# How the antimony pressure over a GaSb-type compound splits just below the melting point

## Problem

A model compound of the GaSb kind, made of one group-III element (Ga) and one group-V element (Sb), is held 2 K below its melting point. It is in contact with a Ga–Sb melt and with a vapour that contains Sb₂. At this temperature two melts can coexist with the solid, one rich in Ga and one rich in Sb. Each fixes its own Sb₂ pressure.

The data are as follows. All material parameters are assumed values of the model, so the results belong to the model.

| Quantity | Symbol | Value |
|---|---|---|
| Melting temperature (assumed) | $T_m$ | 980 K |
| Fusion entropy per mole of GaSb pairs (assumed) | $S$ | 65 J/(mol K) |
| Interaction parameter per mole of atoms in the melt (assumed) | $W$ | −5000 J/mol |
| Enthalpy of 2 Sb(liquid) → Sb₂(gas), per mole of Sb₂ (assumed) | $L$ | 2 × 10⁵ J/mol |
| Undercooling (given) | $\theta = T_m - T$ | 2 K |

Find:

1. the compositions of the two melts;
2. the two Sb₂ pressures relative to the pressure $p_m$ at the melting point, to leading order in $\sqrt{\theta}$;
3. the next term of the expansion, and a comparison with the numerical solution of the full model;
4. the undercooling at which the two pressures differ by a factor of 1.5, to leading order.

## Premises and conventions

- The solid is exactly stoichiometric. The atom fraction of Sb in the melt is $x = \tfrac12 + \delta$, so $\delta > 0$ means a Sb-rich melt.
- The melt is a regular solution. Its excess Gibbs energy is $W n_{Ga} n_{Sb}/(n_{Ga}+n_{Sb})$, with $W$ independent of temperature and composition.
- $S$ refers to melting the solid into a liquid with $x = \tfrac12$, and it is independent of temperature.
- The vapour is ideal, $L$ is constant, and the pressure dependence of the condensed phases is left out of the model.
- The melt satisfies $W < 2RT$. Here $2RT$ is 1.626 × 10⁴ J/mol, so the condition holds.

The symbol $p$ stands for the partial pressure of Sb₂, and $\ln$ is the natural logarithm.

## Solution

### Step 1: the liquidus

Differentiating the excess Gibbs energy with respect to each amount gives the activities $a$, referred to the pure liquids:

$$RT\ln a_{Sb} = RT\ln x + W(1-x)^2,$$

$$RT\ln a_{Ga} = RT\ln(1-x) + Wx^2 .$$

Let $D$ be the Gibbs energy change when one mole of solid pairs dissolves in a large amount of melt of composition $x$:

$$D = \mu_{Ga} + \mu_{Sb} - \mu_{GaSb}.$$

At $x=\tfrac12$, $D$ is the Gibbs energy of fusion. With a constant fusion entropy this is $T_mS - TS = S\theta$. For any other composition, the change in the two liquid chemical potentials is added:

$$D = S\theta + RT\ln[4x(1-x)] + W\left[x^2+(1-x)^2-\tfrac12\right].$$

Inserting $x=\tfrac12+\delta$ gives

$$D = S\theta + RT\ln(1-4\delta^2) + 2W\delta^2 .$$

Solid and melt are in equilibrium when $D=0$. The equation contains $\delta$ only as $\delta^2$, so the two melts lie symmetrically about $x=\tfrac12$.

Near the melting point, $\ln(1-4\delta^2) = -4\delta^2 + O(\delta^4)$. Replacing $T$ by $T_m$ in the factor $RT$ changes the equation by a term of order $\theta\delta^2$. Therefore

$$S\theta = 2(2RT_m - W)\,\delta^2 + O(\theta^2),$$

$$\delta = \pm\sqrt{\frac{S\theta}{2(2RT_m-W)}}$$

to leading order. The composition departs from $\tfrac12$ as the square root of the undercooling.

Now insert the numbers:

- $RT_m$ = 8148 J/mol
- $2RT_m - W$ = 21296 J/mol
- $S\theta$ = 130 J/mol

The units J/mol cancel in the quotient, and $|\delta|$ = 0.0552. The Sb-rich melt has $x$ = 0.555, and the Ga-rich melt has $x$ = 0.445.

### Step 2: from composition to pressure

An Sb₂ molecule contains two atoms, so equilibrium between melt and vapour requires $\mu_{Sb_2} = 2\mu_{Sb}$. With $p^\circ(T)$ as the Sb₂ pressure over pure liquid Sb, this gives

$$p = p^\circ(T)\,a_{Sb}^2 .$$

The square doubles the slope of the logarithm:

$$\ln p = \ln p^\circ(T) + 2\ln x + \frac{2W}{RT}(1-x)^2 .$$

At $x=\tfrac12$ and $T=T_m$, its derivative with respect to composition is

$$\left(\frac{\partial \ln p}{\partial x}\right)_T = 4 - \frac{2W}{RT_m} = \frac{2(2RT_m-W)}{RT_m}.$$

The direct effect of temperature on $\ln p$, at fixed composition, is of order $\theta$. The effect of composition is of order $\delta$, hence of order $\sqrt\theta$, and it supplies the leading term. Multiplying the derivative by $\delta$ from Step 1 gives

$$\boxed{\ln\frac{p_\pm}{p_m} = \pm\frac{\sqrt{2S(2RT_m-W)(T_m-T)}}{RT_m}}$$

The upper sign belongs to the Sb-rich melt and the lower sign to the Ga-rich melt.

The product under the root has the unit (J/mol)², because $S\theta$ and $2RT_m-W$ are both in J/mol. Its root is 2353 J/mol. Division by $RT_m$ = 8148 J/mol gives the pure number 0.289. To leading order, then:

- Sb-rich melt: $p_+/p_m$ = 1.33
- Ga-rich melt: $p_-/p_m$ = 0.749

The slope of each branch follows by differentiation:

$$\frac{d}{dT}\ln\frac{p_\pm}{p_m} = \mp\frac{\sqrt{2S(2RT_m-W)}}{2RT_m\sqrt{T_m-T}} .$$

Its magnitude grows without bound as $T$ approaches $T_m$. The two branches therefore join in a vertical tangent when $\ln p$ is plotted against $T$.

### Step 3: the next term

Three contributions to $\ln(p/p_m)$ are linear in $\theta$.

**Pure liquid Sb.** The Clausius–Clapeyron relation for an ideal vapour and constant $L$ gives

$$\ln\frac{p^\circ(T)}{p^\circ(T_m)} = -\frac{L}{R}\left(\frac1T-\frac1{T_m}\right) = -\frac{L\theta}{RT_m^2}+O(\theta^2).$$

**Interaction term at fixed composition.** At $x=\tfrac12$ the term $2W(1-x)^2/(RT)$ equals $W/(2RT)$. Cooling changes it by $+W\theta/(2RT_m^2)$ to first order.

**Curvature in composition.** The terms in $\delta^2$ are

$$-4\delta^2+\frac{2W}{RT_m}\delta^2 = -\frac{2(2RT_m-W)}{RT_m}\delta^2 = -\frac{S\theta}{RT_m},$$

where the last step uses the liquidus of Step 1.

The sum is the same for both branches:

$$\ln\frac{p_\pm}{p_m} = \pm\frac{\sqrt{2S(2RT_m-W)\theta}}{RT_m} - \frac{\left(L+ST_m-\tfrac12W\right)\theta}{RT_m^2} + O(\theta^{3/2}).$$

The bracket $L+ST_m-\tfrac12W$ is 2.662 × 10⁵ J/mol. The denominator $RT_m^2$ is in J K/mol, so multiplication by $\theta$ in K leaves a pure number. The linear term is −0.0667.

For comparison, the equation $D=0$ is solved numerically at $T$ = 978 K without expansion. It gives $|\delta|$ = 0.0552. This value goes into the full expression for $\ln p$, with the unexpanded Clausius–Clapeyron term.

| $\ln(p/p_m)$ | Sb-rich melt | Ga-rich melt |
|---|---|---|
| Leading order | 0.289 | −0.289 |
| With the linear term | 0.222 | −0.355 |
| Full model | 0.223 | −0.356 |

The full model gives $p_+/p_m$ = 1.25 and $p_-/p_m$ = 0.700. The linear term lowers both pressures by the same factor, so it cancels from their ratio:

$$\ln\frac{p_+}{p_-} = \frac{2\sqrt{2S(2RT_m-W)\theta}}{RT_m}+O(\theta^{3/2}).$$

At 2 K undercooling this formula gives $p_+/p_-$ = 1.78, and the full model gives 1.78. The enthalpy $L$ does not enter the ratio, because both melts share the same $p^\circ(T)$.

The plot below shows $\ln(p/p_m)$ for both melts against the undercooling $\theta$, in the full model and to leading order, with $T_m$ = 980 K, $S$ = 65 J/(mol K), $W$ = −5000 J/mol and $L$ = 2 × 10⁵ J/mol held fixed. The two branches separate steeply at the melting point. With growing undercooling, both full-model curves fall increasingly below their leading-order counterparts.

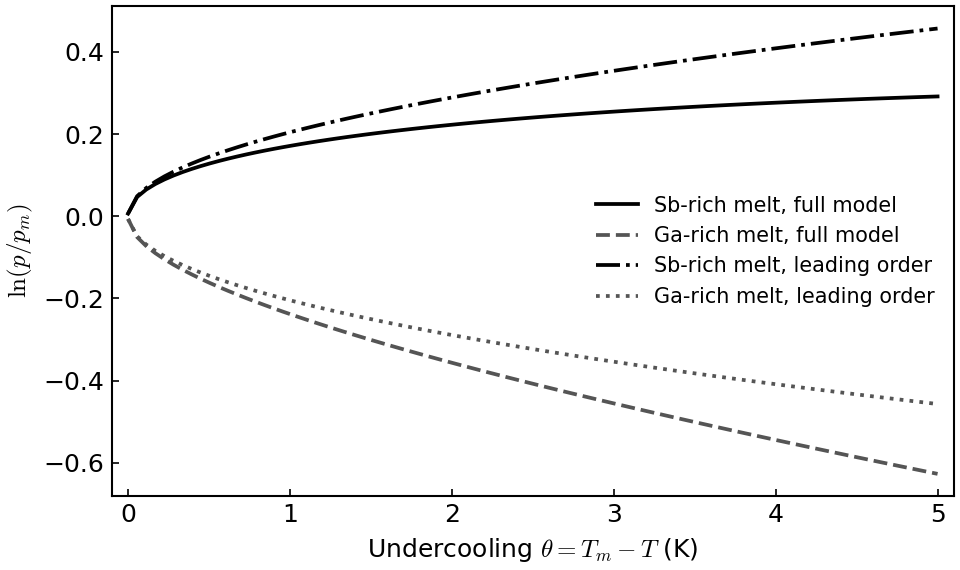

### Step 4: the pressure window of the solid

The two pressures bound a window. For $W<2RT$, the derivative

$$\frac{\partial D}{\partial\delta} = -4\delta\left(\frac{2RT}{1-4\delta^2}-W\right)$$

has the sign opposite to $\delta$. Hence $D>0$ between the two liquidus compositions, where a melt deposits solid, and $D<0$ outside them, where a melt dissolves it. Under the same condition $p$ rises with $x$ at fixed temperature, since

$$\left(\frac{\partial\ln p}{\partial x}\right)_T = \frac2x-\frac{4W(1-x)}{RT} = \frac{2}{x}\left[1-\frac{2Wx(1-x)}{RT}\right] > 0 .$$

The compositions between the two liquidus points therefore correspond to the pressures between $p_-$ and $p_+$. In that window the solid is stable against melting.

Let the required ratio be $w=p_+/p_-$. Solving the leading-order ratio for the undercooling gives

$$\theta_w = \frac{(RT_m\ln w)^2}{8S(2RT_m-W)} .$$

The numerator is in (J/mol)² and the denominator in (J/mol)²/K, so the result is in kelvin. For $w$ = 1.5 it is $\theta_w$ = 0.986 K. Solving the full model at this undercooling returns a pressure ratio of 1.50.

## Results

| Quantity | Sb-rich melt | Ga-rich melt |
|---|---|---|
| Sb fraction $x$, leading order | 0.555 | 0.445 |
| $p/p_m$, leading order | 1.33 | 0.749 |
| $p/p_m$, full model | 1.25 | 0.700 |

The window between the two pressures reaches a factor of 1.5 at an undercooling of 0.986 K, to leading order. Its logarithmic width grows as the square root of the undercooling, so doubling $\ln w$ requires four times the undercooling.